# Linear and quadratic magneto-optics of a cubic magnet

A cubic magnet of class m-3m has one linear magneto-optical constant, K, and three quadratic ones, G11, G12 and G44. The problems below derive this count, turn the constants into reflection signals at normal incidence, and evaluate those signals for a model (001) film.

## Conventions and premises

- Fields vary as exp(−iωt), so absorption gives Im ε > 0, and the square root √ε is the one with positive imaginary part.
- ε_ij is the relative permittivity, D_i = ε₀ᵥ ε_ij E_j, where ε₀ᵥ is the vacuum permittivity. The plain letter ε is its scalar value at M = 0. We take ε ≠ 0 and ε ≠ 1.
- M is the magnetisation divided by its saturation value, so K and the G constants are pure numbers. M = |M|.
- x, y, z are the cubic axes [100], [010], [001]. e_ijk is the permutation symbol with e_xyz = +1. Repeated indexes are summed.
- The response is local, the relative permeability at the optical frequency is 1, and the crystal is unstrained. M is the only quantity that breaks the symmetry of the unmagnetised crystal.
- ε_ij is expanded to second order in M.

## Problem 1. What does reversal of M demand?

Write ε_ij(M) = ε δ_ij + K_ijk M_k + G_ijkl M_k M_l. Use the Onsager relation ε_ij(M) = ε_ji(−M) to find the index symmetry of both tensors.

**Solution.** Reversing M changes the sign of the linear term and leaves the quadratic term alone. Comparing equal powers of M gives

K_ijk = −K_jik,
G_ijkl = G_jikl.

The linear part of ε_ij is antisymmetric and the quadratic part is symmetric. Since M_k M_l = M_l M_k, we may also choose G_ijkl = G_ijlk. Absorption does not alter these relations: they exchange indexes and involve no complex conjugation.

## Problem 2. How many constants survive in class m-3m?

Count the independent constants in K_ijk and G_ijkl.

**Solution.** Inversion leaves the axial vector M unchanged, and it leaves the polar tensor ε_ij unchanged. It therefore imposes nothing, and the proper rotations of the cube suffice. They fall into five classes. For a rotation R let χ(R) be its trace as a 3 × 3 matrix. A symmetric rank-2 tensor has the character

s(R) = [χ(R)² + χ(R²)]/2,

and an antisymmetric one has

a(R) = [χ(R)² − χ(R²)]/2.

Class | members | χ | s | a
identity | 1 | 3 | 6 | 3
threefold | 8 | 0 | 0 | 0
twofold about ⟨100⟩ | 3 | −1 | 2 | −1
fourfold | 6 | 1 | 0 | 1
twofold about ⟨110⟩ | 6 | −1 | 2 | −1

The number of invariants is the average of the product of characters over the group. The linear tensor joins an antisymmetric tensor to a vector:

(1/24) Σ a χ = (9 + 0 + 3 + 6 + 6)/24 = 1.

The quadratic tensor joins two symmetric tensors:

(1/24) Σ s² = (36 + 0 + 12 + 0 + 24)/24 = 3.

So there is one linear constant and there are three quadratic constants.

## Problem 3. What do the tensors look like?

Find the explicit form of ε_ij(M).

**Solution, linear part.** An antisymmetric tensor can be written e_ijk g_k, where g is an axial vector. To first order g_k = K_kl M_l. A twofold rotation about a cubic axis reverses two components of g and of M, so the three such rotations remove every K_kl with k ≠ l. The threefold rotation about [111] permutes x, y, z and makes the diagonal entries equal. Hence g = K M.

**Solution, quadratic part.** Take ε_xx first. Each product M_k M_l with k ≠ l is reversed by some twofold rotation about a cubic axis, while ε_xx is unchanged. Squares alone remain. The fourfold rotation about x exchanges M_y² and M_z², so these two share a coefficient.

Take ε_xy next. The twofold rotation about x reverses it, which excludes the squares. The twofold rotation about z preserves it, which excludes M_x M_z and M_y M_z. The product M_x M_y remains. The threefold rotation carries these results to the other components.

Define G11 = G_xxxx, G12 = G_xxyy and G44 = G_xyxy = G_xyyx. The last two entries both contribute to ε_xy, which gives a factor 2:

ε_xx = ε + G11 M_x² + G12 (M_y² + M_z²)
ε_xy = K M_z + 2 G44 M_x M_y
ε_yx = −K M_z + 2 G44 M_x M_y

The other components follow by cyclic exchange x → y → z → x. In particular ε_yz = K M_x + 2 G44 M_y M_z and ε_zx = K M_y + 2 G44 M_z M_x.

## Problem 4. Which magnetic class belongs to each direction of M?

Find the magnetic class for M along [001], [100] and [110], and the constraints it sets on ε_ij. A prime marks an operation combined with time reversal.

**Solution.** An unprimed operation R belongs to the class if it preserves M. It then requires ε = R ε Rᵀ. A primed operation belongs to the class if R alone reverses M. Then R ε(M) Rᵀ = ε(−M), and the Onsager relation turns this into εᵀ = R ε Rᵀ.

*M along [001].* The fourfold rotations about z and the inversion preserve M. The twofold rotations about axes normal to z reverse it, and so do the mirrors that contain z. The class is 4/mm′m′. Its fourfold rotation gives ε_xx = ε_yy, ε_xy = −ε_yx and ε_xz = ε_yz = ε_zx = ε_zy = 0. The primed operations add nothing to this. For M along [100] the same class applies with its fourfold axis along x.

*M along [110].* The twofold rotation about [110] and the inversion preserve M. The twofold rotations about [001] and [1-10] reverse it. The class is mm′m′, with the unprimed mirror normal to M.

For both in-plane directions an unprimed twofold axis lies along M. It forbids any component ε_ij that links the direction of M to a direction normal to it. Light travelling along z therefore has one normal mode with its electric field along M, and one with its in-plane electric field normal to M. This follows from the class and holds at every order in M.

## Problem 5. What is the polar Kerr angle, and does it depend on the surface?

Light travels along +z from vacuum onto a half-space z > 0, with M along +z. Find the reflected polarisation to first order in M.

**Solution.** Let ε̂ be the 2 × 2 tensor that links the in-plane parts of D/ε₀ᵥ and E, and let N = √ε̂ be the index matrix. The same axes x, y describe the incident and the reflected field. Continuity of the tangential electric and magnetic fields gives 1 − r = N(1 + r), so

r = (1 + N)⁻¹(1 − N).

Write ε̂ = ε·1 + δ with small δ. The unit matrix commutes with δ, so the first-order change of r is (dr/dε) δ, where r(ε) = (1 − √ε)/(1 + √ε) is the scalar function. Its logarithmic derivative is

S ≡ (1/r) dr/dε = [2/(ε − 1)] · [1/(2√ε)] = 1/[√ε(ε − 1)].

For incident light polarised along x, define Φ = r_yx/r_xx. With ε_yx = −ε_xy = −K M,

Φ = S ε_yx = ε_xy/[√ε(1 − ε)] = K M/[√ε(1 − ε)].

The reflected field is proportional to (1, Φ). To first order Re Φ is the rotation from x towards y, and |Im Φ| is the ratio of the ellipse axes. Reversing M reverses Φ. Exchanging the axes x and y reverses the sign of Φ as well, which is why the axes must be stated with the result.

*Other surfaces.* Let n be the direction of propagation into the crystal, with M = M n, and choose unit vectors u, v with u × v = n. The linear part of the in-plane component is

u_i (K e_ijk M_k) v_j = K M · (u × v) = K M.

The linear components that couple u or v to n vanish, because M · (u × n) = M · (v × n) = 0. The cubic axes have dropped out. To first order in M the polar Kerr angle is the same for every surface orientation and every azimuth of the polarisation.

## Problem 6. What does an in-plane M do at normal incidence?

Let M = M (cos φ, sin φ, 0) on the (001) surface. Find the in-plane tensor to order M² and the difference between light polarised along M and normal to M.

**Solution.** The fields depend on z alone, so ∇·D = 0 gives D_z = 0 for the wave. This fixes E_z = −(ε_zx E_x + ε_zy E_y)/ε_zz. Inserting E_z gives the effective in-plane tensor

ε̂_ij = ε_ij − ε_iz ε_zj/ε_zz, with i, j = x, y.

The second term is a product of two linear components, so it is of order M² and ε_zz may be replaced by ε. From Problem 3, ε_xz = −K M_y, ε_zx = K M_y, ε_yz = K M_x and ε_zy = −K M_x. Therefore

ε̂_xx = ε + G11 M_x² + (G12 + K²/ε) M_y²
ε̂_yy = ε + G11 M_y² + (G12 + K²/ε) M_x²
ε̂_xy = ε̂_yx = (2 G44 − K²/ε) M_x M_y

With the abbreviations

A = G11 − G12 − K²/ε,
B = 2 G44 − K²/ε,

the anisotropic part is

ε̂_xx − ε̂_yy = A M² cos 2φ,
2 ε̂_xy = B M² sin 2φ.

Let Δ be ε̂ for light polarised along M minus ε̂ for light polarised normal to M. Then

M along [100]: Δ = (G11 − G12 − K²/ε) M²
M along [110]: Δ = (2 G44 − K²/ε) M²

The term −K²/ε is the same in both lines: it is an isotropic contribution to Δ. It comes from the linear constant taken twice, through the longitudinal field E_z. The difference of the two lines is (G11 − G12 − 2 G44) M², which is free of K. If G11 − G12 = 2 G44, then A = B and the effect depends on the angle between M and the polarisation alone.

The difference of the complex refractive indexes is Δ/(2√ε). Its real part is the linear birefringence and its imaginary part the linear dichroism. In reflection the same factor S as in Problem 5 appears:

Q ≡ (r_∥ − r_⊥)/r = S Δ = Δ/[√ε(ε − 1)].

*Rotation of the polarisation.* Let the incident field make the angle β with x. Projecting the reflected field on the direction at β + π/2 gives, to order M²,

Φ₂ = (S M²/2) (B sin 2φ cos 2β − A cos 2φ sin 2β).

Φ₂ is even in M, whereas the polar Φ is odd.

## Problem 7. Apply the result to an Fe(001) film at 633 nm

Find the polar Kerr response for M along [001], and Q for M along [100] and [110].

**Solution, symmetry.** Iron is body-centred cubic (compiled by Xianwei Sha, 2006). With one atom on each lattice point, its unmagnetised class is m-3m, so the formulas above apply under the stated premises.

**Solution, model.** The optical constants are those of a model film with this symmetry, and the numbers below belong to the model. All of the following are assumed:

- complex index √ε = 3 + 3.2 i
- linear constant K = 0.8 + 0.2 i
- quadratic constants G11 = 0.08, G12 = 0.02, G44 = 0.04, taken as real
- thickness d = 200 nm
- saturation, M = 1

Squaring the index gives Re ε = −1.24 and Im ε = 19.2.

*Thickness.* A wave that returns from the back face has crossed the film twice. With κ = Im √ε and vacuum wavelength λ, its amplitude carries the factor exp(−4πκd/λ) = 3.03 × 10⁻⁶. We drop all terms with this factor and treat the film as a half-space.

*M along [001].* Problem 5 gives Φ = K/[√ε(1 − ε)]:

Re Φ = 6.18 mrad (rotation)
Im Φ = 7.51 mrad (ellipticity)

As a check, the circular fields (1, ±i) are the normal modes, with squared indexes ε + G12 ± iK. Their reflection amplitudes r₊ and r₋ give Φ = i(r₊ − r₋)/(r₊ + r₋) without expansion. The relative difference from the first-order result is 0.0023.

*M in the plane.* The term common to both directions has Re(K²/ε) = 0.0146 and Im(K²/ε) = −0.0322. The two directions then give:

Direction of M | Re Δ | Im Δ | Re Q | Im Q
[100] | 0.0454 | 0.0322 | −2.05 × 10⁻⁴ | −6.24 × 10⁻⁴
[110] | 0.0654 | 0.0322 | −3.94 × 10⁻⁴ | −7.64 × 10⁻⁴

Computing r_∥ and r_⊥ from their full square roots changes Q by the relative amounts 0.0042 for [100] and 0.0041 for [110].

*Rotation angles.* For M along [110] and light polarised along [100], φ = π/4 and β = 0, so Φ₂ = Q/2 and the rotation is −0.197 mrad. For M along [100] and light polarised along [110], φ = 0 and β = π/4, so Φ₂ = −Q/2 and the rotation is 0.102 mrad. In this model both are smaller in magnitude than the polar rotation.

The rotation repeats each time M makes half a turn in the plane, and its amplitude is 1.9 times as large for light polarised along [100] as for light polarised along [110]. The curves show Re Φ₂ from Problem 6 against the angle φ between M and [100], at λ = 633 nm and M = 1, with the model's values of √ε, K and the G constants held fixed.

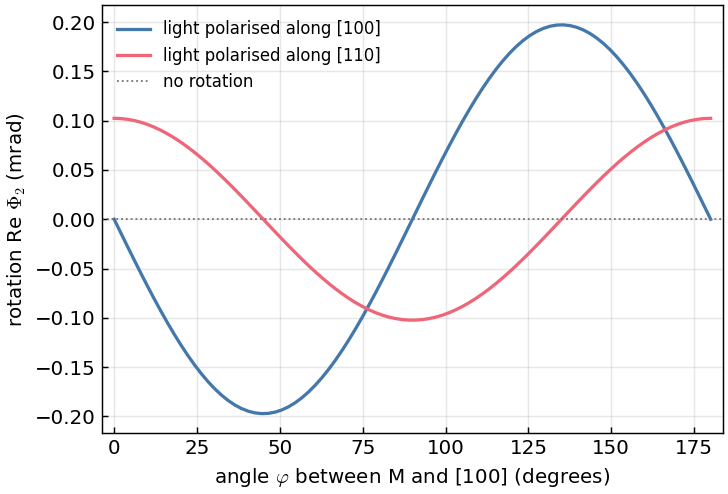

*Separating the constants.* With ε known, the polar reading gives K = Φ√ε(1 − ε). The two in-plane readings then give

G11 − G12 = √ε(ε − 1) Q[100] + K²/ε,
2 G44 = √ε(ε − 1) Q[110] + K²/ε.

These differences of reflection amplitudes determine G11 − G12 and G44, but not G11 and G12 separately, because Δ contains the two in that one combination.